\section{Inferring the harmonic count of a sawtooth drive from two slopes}

\subsection*{Problem}

A capacitive SF$_6$ etching plasma is driven with a fundamental frequency $f=2$ MHz. The voltage at the powered electrode is modelled as
\begin{equation}
V(t)=V_{\mathrm b}+V_0\sum_{k=1}^{N}\frac{\sin(k\omega t)}{k},\qquad \omega=2\pi f,\quad V_0>0,
\end{equation}
with a constant self-bias $V_{\mathrm b}$. The generator can be set to any whole number $N$ from 6 to 10. Both $N$ and $V_0$ are unknown.

The following slopes of the electrode voltage were made for this exercise and rounded as data are. The steepest rise is $a=12.03$ V/ns with standard error $\sigma_a=0.06$ V/ns. The magnitude of the steepest fall is $b=3.58$ V/ns with standard error $\sigma_b=0.02$ V/ns. The errors are taken as independent and Gaussian, and $f$ as free of error. Find $N$ and $V_0$, and derive how the errors in $a$ and $b$ carry through. Because $V$ is the voltage at the electrode itself, the inference needs no model of the discharge.

\subsection*{The two extreme slopes}

Put $x=\omega t$ and $M=N+\tfrac12$. The constant $V_{\mathrm b}$ drops out of the derivative, and the sum of cosines gives
\begin{equation}
\frac{1}{\omega V_0}\frac{dV}{dt}=D_N(x)=\sum_{k=1}^{N}\cos kx=\frac{\sin Mx}{2\sin(x/2)}-\frac12 .
\end{equation}
Each cosine is at most 1, and all equal 1 at $x=0$. The steepest rise is therefore $N\omega V_0$.

For the steepest fall, the symmetry of $D_N$ about $x=0$ and $x=\pi$ lets us take $0<x\le\pi$. The quotient is negative where $Mx=u+2\pi j$, with $\pi<u<2\pi$ and $j=0,1,\dots$ For $j\ge1$, the point $u/M$ has the same numerator and a smaller positive denominator, so the quotient is more negative there. The minimum thus lies in the first negative lobe, $\pi<Mx<2\pi$. For $N\ge2$ this lobe lies wholly within $0<x\le\pi$. With $z=Mx$, the steepest fall has magnitude $m_N\omega V_0$, where
\begin{equation}
m_N=\frac12+\max_{\pi\le z\le2\pi}\frac{|\sin z|}{2\sin(z/2M)} .
\end{equation}

The slope ratio $R_N=N/m_N$ does not contain $V_0$. It can therefore identify $N$, after which either slope sets the voltage scale.

\subsection*{The limit of the slope ratio}

On $\pi\le z\le2\pi$ the expansion $1/[2\sin(z/2M)]=M/z+O(1/M)$ holds uniformly. Define
\begin{equation}
s=\max_{\pi\le z\le2\pi}\frac{|\sin z|}{z}.
\end{equation}
An interior stationary point obeys $h(z)=z\cos z-\sin z=0$. Since $h'(z)=-z\sin z>0$ inside the interval, while $h(\pi)=-\pi$ and $h(2\pi)=2\pi$, there is one root. It is $z_*=4.4934$, and it gives $s=0.2172$. Hence
\begin{equation}
m_N=sN+\frac{1+s}{2}+O\!\left(\frac1N\right),\qquad
\lim_{N\to\infty}R_N=\frac1s=4.60.
\end{equation}
The limit is also an upper bound. Because $\sin y<y$ for $y>0$, the formula for $m_N$ gives $m_N>sM+\tfrac12>sN$, so $R_N<1/s$ for every $N\ge2$.

The infinite series behaves differently. It sums to $(\pi-x)/2$ for $0<x<2\pi$ and jumps upward at multiples of $2\pi$. Its fall has the finite slope $-\omega V_0/2$ and its rise is infinitely steep, so its slope ratio is infinite. In the truncated series the steepest fall sits at $x=z/M$ with $\pi<z<2\pi$. This point moves into the jump as $N$ grows, and the slope there grows in proportion to $N$, as does the steepest rise. Taking the extreme slopes before the limit $N\to\infty$ therefore leaves a finite ratio.

\subsection*{Fitting the amplitude and testing each $N$}

Let $A=\omega V_0$. For a given $N$ the model predicts $a=NA$ and $b=m_NA$. The least-squares function is
\begin{equation}
\chi^2(A)=\frac{(a-NA)^2}{\sigma_a^2}+\frac{(b-m_NA)^2}{\sigma_b^2}.
\end{equation}
Setting its derivative to zero yields
\begin{equation}
\hat A=\frac{1}{S}\left(\frac{Na}{\sigma_a^2}+\frac{m_Nb}{\sigma_b^2}\right),\qquad
S=\frac{N^2}{\sigma_a^2}+\frac{m_N^2}{\sigma_b^2}.
\end{equation}
Substitution back into $\chi^2$ gives the minimum $\chi^2_{\min}=u_N^2$, with
\begin{equation}
u_N=\frac{m_Na-Nb}{\sqrt{m_N^2\sigma_a^2+N^2\sigma_b^2}} .
\end{equation}
For the true $N$ the numerator has mean zero and the denominator is its standard deviation. Then $u_N$ is a standard normal variable. Maximising the quotient in $m_N$ numerically for each setting gives:

\begin{center}
\begin{tabular}{cccc}
$N$ & $m_N$ & $R_N$ & $u_N$\\ \hline
6 & 1.941 & 3.092 & $11.16$\\
7 & 2.154 & 3.250 & $4.47$\\
8 & 2.368 & 3.378 & $-0.70$\\
9 & 2.583 & 3.484 & $-4.82$\\
10 & 2.798 & 3.573 & $-8.17$
\end{tabular}
\end{center}

The measured ratio is $R=a/b=3.360$. The setting $N=8$ misses the data by less than one standard deviation, and each other setting misses by more than four. The data therefore select $N=8$ among the allowed settings.

\subsection*{How errors reach the harmonic count}

To first order in the errors, the standard error of the ratio is
\begin{equation}
\sigma_R=R\sqrt{\left(\frac{\sigma_a}{a}\right)^2+\left(\frac{\sigma_b}{b}\right)^2}=0.025.
\end{equation}
For an estimate of the resolution, drop the $O(1/N)$ term in $m_N$ and treat $N$ as continuous. Then $R=N/[sN+(1+s)/2]$, and differentiation gives
\begin{equation}
\sigma_N=\left|\frac{dN}{dR}\right|\sigma_R
=\frac{2}{1+s}\left(sN+\frac{1+s}{2}\right)^2\sigma_R .
\end{equation}
At $N=8$ this is $\sigma_N=0.23$. Replacing $dR/dN$ by the central difference $(R_9-R_7)/2$ from the table gives 0.21. Both values are below one half, the distance from a whole number to the midpoint between settings.

The finite limit of $R_N$ controls this resolution. For fixed relative errors of the slopes, $\sigma_R$ tends to a constant as $R$ approaches $1/s$, while the factor multiplying it grows as $N^2$. In this estimate, keeping $\sigma_N$ fixed at large $N$ requires relative slope errors that shrink as $1/N^2$.

The slope ratio rises ever more slowly towards its limit $1/s$, so neighbouring values of $N$ become harder to tell apart. The points are the exact $R_N$ for the allowed settings, and the curve is the estimate $R=N/[sN+(1+s)/2]$ with $N$ treated as continuous. Among the points, the one at $N=8$ lies closest to the measured ratio 3.360.

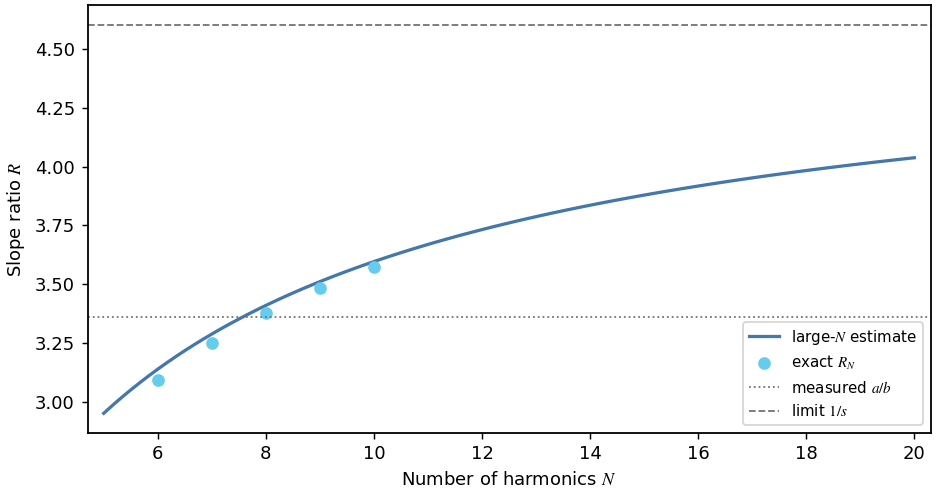

\subsection*{How errors reach the amplitude}

With $N=8$ fixed, $\hat V_0=\hat A/\omega$ is linear in the data:
\begin{equation}
\delta\hat V_0=\frac{1}{\omega S}\left(\frac{N}{\sigma_a^2}\,\delta a+\frac{m_N}{\sigma_b^2}\,\delta b\right).
\end{equation}
Squaring and averaging with independent errors gives
\begin{equation}
\sigma_{V_0}^2=\frac{1}{\omega^2S^2}\left(\frac{N^2}{\sigma_a^2}+\frac{m_N^2}{\sigma_b^2}\right)=\frac{1}{\omega^2S}.
\end{equation}
The fit yields
\begin{equation}
\hat V_0=119.9\ \mathrm{V},\qquad \sigma_{V_0}=0.4\ \mathrm{V}.
\end{equation}

A calibration error common to both slopes acts differently. If $a$ and $b$ are both multiplied by $1+\epsilon$, their ratio is unchanged and $\hat V_0$ is multiplied by $1+\epsilon$. Such an error leaves the ratio's evidence for $N$ intact but passes in full to the amplitude, and it must be added to the independent error derived above.

The inferred drive thus has $N=8$ harmonics with amplitudes $\hat V_0/k$. The highest lies at 16 MHz and has an amplitude of 15.0 V, with standard error 0.06 V from the independent slope errors.